**Premises.** Let $k>0$, and let $\eta(x)$ be bounded and piecewise continuous for $x\ge 0$, with $\operatorname{Im}\eta\ge 0$. For each $L\ge0$ the medium of width $L$ has this $\eta$ on $(0,L)$ and $\eta=0$ outside. The field obeys

$$y''+k^2(1+\eta)\,y=0,\qquad y,\;y'\ \text{continuous}. \tag{1}$$

The time factor is $e^{-i\omega t}$ with $\omega>0$, so $e^{-ikx}$ travels to the left. A wave of unit amplitude arrives from $x>L$:

$$y=e^{-ik(x-L)}+R\,e^{ik(x-L)}\ (x>L),\qquad y=T\,e^{-ikx}\ (x<0). \tag{2}$$

**Result.** At each $L$ where $\eta$ is continuous,

$$\frac{dR}{dL}=2ikR+\frac{ik}{2}\,\eta(L)\,(1+R)^2,\qquad R(0)=0, \tag{3}$$

and $|R(L)|<1$ for every finite $L$. The comments below prove this.

---

### Comment 1. Why $R$ can be differentiated with respect to $L$

Each $L$ poses a different boundary value problem. A single function serves them all. Let $u$ solve $u''+k^2(1+\eta)u=0$ for $x>0$ with

$$u(0)=1,\qquad u'(0)=-ik .$$

These data match $e^{-ikx}$ at $x=0$. By uniqueness for the linear initial value problem, the field in the medium of width $L$ is $y=Tu$ on $[0,L]$. Here $u$ does not depend on $L$, while the factor $T$ does.

From (2), $y(L)=1+R$ and $y'(L)=ik(R-1)$. Hence $iky-y'=2ik$ and $iky+y'=2ikR$ at $x=L$, which gives

$$T=\frac{2ik}{iku-u'}\bigg|_{L},\qquad R=\frac{iku+u'}{iku-u'}\bigg|_{L}. \tag{4}$$

### Comment 2. Why no denominator vanishes, and why $|R|<1$

Equation (1) gives $(u^*u')'=|u'|^2-k^2(1+\eta)|u|^2$. Take the imaginary part and integrate from $0$, where $\operatorname{Im}(u^*u')=-k$:

$$\operatorname{Im}(u^*u')\big|_L=-k-k^2\int_0^L\operatorname{Im}\eta\,|u|^2dx\;\le\;-k. \tag{5}$$

So $u(L)\neq0$. Expanding the squares gives

$$|iku\mp u'|^2=k^2|u|^2+|u'|^2\mp2k\operatorname{Im}(u^*u').$$

With the upper sign, the right side is at least $2k^2$, so the denominator in (4) is nonzero. Subtracting the two versions and dividing by $|iku-u'|^2$ gives, with (4) and (5),

$$1-|R|^2=|T|^2\Big(1+k\int_0^L\operatorname{Im}\eta\,|u|^2dx\Big)>0. \tag{6}$$

This proves the bound. For real $\eta$ it reads $|R|^2+|T|^2=1$.

### Comment 3. From the admittance to the reflection amplitude

Since $u\ne0$, the admittance $Y=u'/u=y'/y$ is finite. Differentiating,

$$Y'=\frac{u''}{u}-\frac{u'^2}{u^2}=-k^2(1+\eta)-Y^2,\qquad Y(0)=-ik. \tag{7}$$

At $x=L$, the boundary values in Comment 1 give

$$Y=ik\,\frac{R-1}{R+1},\qquad \frac{dY}{dL}=\frac{2ik}{(1+R)^2}\frac{dR}{dL}.$$

Insert both into (7) and multiply by $(1+R)^2$:

$$2ik\frac{dR}{dL}=-k^2(1+\eta)(1+R)^2+k^2(1-R)^2=-k^2\big[4R+\eta(1+R)^2\big].$$

Division by $2ik$, with $-k^2/(2ik)=ik/2$, yields (3). The value $Y(0)=-ik$ corresponds to $R(0)=0$.

The steps can be reversed because $R\ne-1$ by (6) and $Y\ne ik$ by Comment 2. Thus (3) and (7), with their initial values, are equivalent. The right side of (3) is a polynomial in $R$ with bounded coefficients, so its solution with $R(0)=0$ is unique. At a jump of $\eta$, $R$ stays continuous and (3) holds for each one-sided derivative with the corresponding one-sided limit of $\eta$.

### Comment 4. What the two terms mean

Take two media $\eta_1,\eta_2$ of equal width $L$, with fields $y_1,y_2$ normalised as in (2). From (1),

$$(y_1y_2'-y_2y_1')'=k^2(\eta_1-\eta_2)\,y_1y_2 .$$

The bracket vanishes at $x=0$, where $y_j'=-iky_j$. At $x=L$ it equals

$$ik\big[(1+R_1)(R_2-1)-(1+R_2)(R_1-1)\big]=2ik(R_2-R_1).$$

Integration therefore gives

$$R_2-R_1=\frac{ik}{2}\int_0^L(\eta_2-\eta_1)\,y_1y_2\,dx. \tag{8}$$

Now apply (8) at width $L+h$, with $h>0$. Let medium 2 be the full medium, and let medium 1 have $\eta_1=0$ on $(L,L+h)$ but agree with medium 2 on $(0,L)$. Moving the reference plane of medium 1 from $L$ to $L+h$ gives $R_1=R(L)e^{2ikh}$. Hence

$$R(L+h)-R(L)e^{2ikh}=\frac{ik}{2}\int_L^{L+h}\eta\,y_1y_2\,dx .$$

As $h\to0$, both fields on the added layer tend to $1+R(L)$: the first by its explicit form, the second by continuity of $T$ and $u$. Dividing by $h$ recovers (3). The term $2ikR$ is the phase from moving the reference plane, and $(1+R)^2$ is the square of the surface field.

### Comment 5. A real integral for the reflectance

For real $\eta$, multiply (3) by $R^*$ and take twice the real part:

$$\frac{d|R|^2}{dL}=-k\eta\operatorname{Im}\big[R^*(1+R)^2\big].$$

Since $R^*(1+R)^2=R^*+2|R|^2+|R|^2R$, its imaginary part is $-(1-|R|^2)\operatorname{Im}R$. Therefore

$$\ln\big(1-|R(L)|^2\big)=-k\int_0^L\eta(s)\operatorname{Im}R(s)\,ds. \tag{9}$$

Here $R(s)$ is the amplitude of the medium cut off at width $s$.

---

### Comment 6. Numerical illustration: an electron at a graded AlGaAs-type barrier

The model has a uniform effective mass $m$, a potential $V=V_0x/a$ on $(0,a)$, and $V=0$ outside. The electron comes from $x>a$ and meets the abrupt face first. The Schrödinger equation takes the form (1) with

$$k=\frac{\sqrt{2mE}}{\hbar},\qquad \eta=-\frac{V}{E}=-\frac{V_0x}{Ea}.$$

Set $p=(kaE/V_0)^{1/3}$ and $z=kx/p-p^2$. Then $1+\eta=-z/p^2$, and (1) becomes Airy's equation $d^2u/dz^2=zu$. It starts at $z_0=-p^2$, with $u=1$ and $du/dz=-ip$.

Write $u=u_1-ipu_2$. With a dot for $d/dz$, the real solutions satisfy $u_1=1$, $\dot u_1=0$ and $u_2=0$, $\dot u_2=1$ at $z_0$. The Wronskian $\mathrm{Ai}\,\mathrm{Bi}'-\mathrm{Ai}'\,\mathrm{Bi}=1/\pi$ gives

$$u_1=\pi\big[\mathrm{Bi}'(z_0)\mathrm{Ai}(z)-\mathrm{Ai}'(z_0)\mathrm{Bi}(z)\big],$$

$$u_2=\pi\big[\mathrm{Ai}(z_0)\mathrm{Bi}(z)-\mathrm{Bi}(z_0)\mathrm{Ai}(z)\big].$$

Because $d/dx=(k/p)\,d/dz$, (4) becomes

$$R=\frac{p^2u_2+\dot u_1+ip(u_1-\dot u_2)}{p^2u_2-\dot u_1+ip(u_1+\dot u_2)}. \tag{10}$$

Take an assumed mass ratio $m/m_e$ of 0.07, an assumed peak $V_0$ of 0.25 eV, a width $a$ of 6 nm and an electron energy $E$ of 0.15 eV. Then $k$ is 0.525 nm⁻¹ and $p$ is 1.24. Equation (10), evaluated for the ramp cut off at width $s$, gives:

| $s$ (nm) | $V(s)$ (eV) | $\operatorname{Re}R$ | $\operatorname{Im}R$ | $\lvert R\rvert^2$ |
|---|---|---|---|---|
| 2 | 0.0833 | 0.0686 | −0.114 | 0.0177 |
| 4 | 0.167 | 0.285 | −0.342 | 0.198 |
| 6 | 0.25 | 0.332 | −0.723 | 0.632 |

For the full barrier, integrating (9) over all the cut-off ramps gives a reflectance of 0.632, in agreement with the last row. The model electron is transmitted with probability 0.368.

The reflectance $|R|^2$ is compared with the real and imaginary parts of $R$ as the cut-off width $s$ grows, at a fixed energy of 0.15 eV and with the fixed slope $V_0/a$ of the ramp that reaches 0.25 eV at 6 nm. $\operatorname{Im}R$ is negative for every $s>0$, so by (9), with $\eta<0$, the reflectance rises all the way, also before the ramp reaches the electron energy at the vertical line. $\operatorname{Re}R$ instead passes through a maximum shortly before the full width and then falls.

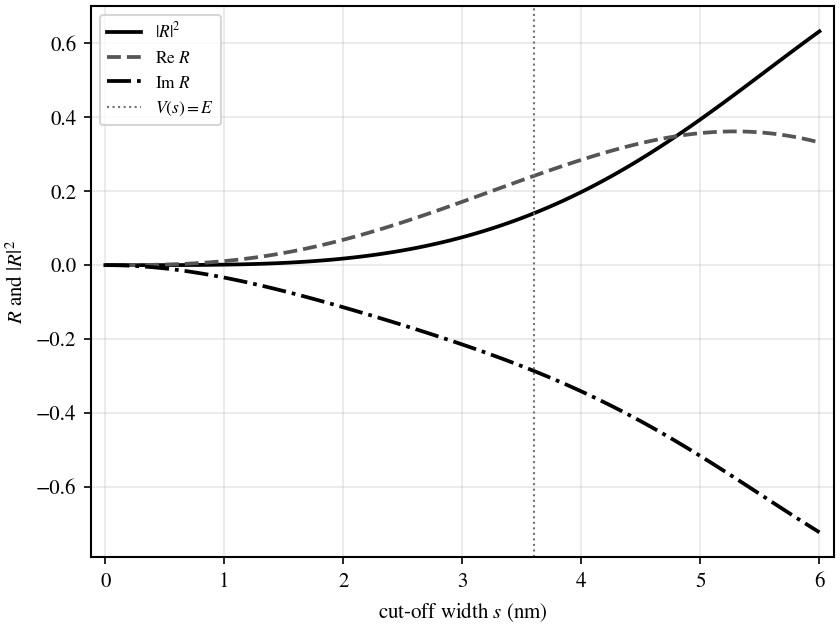

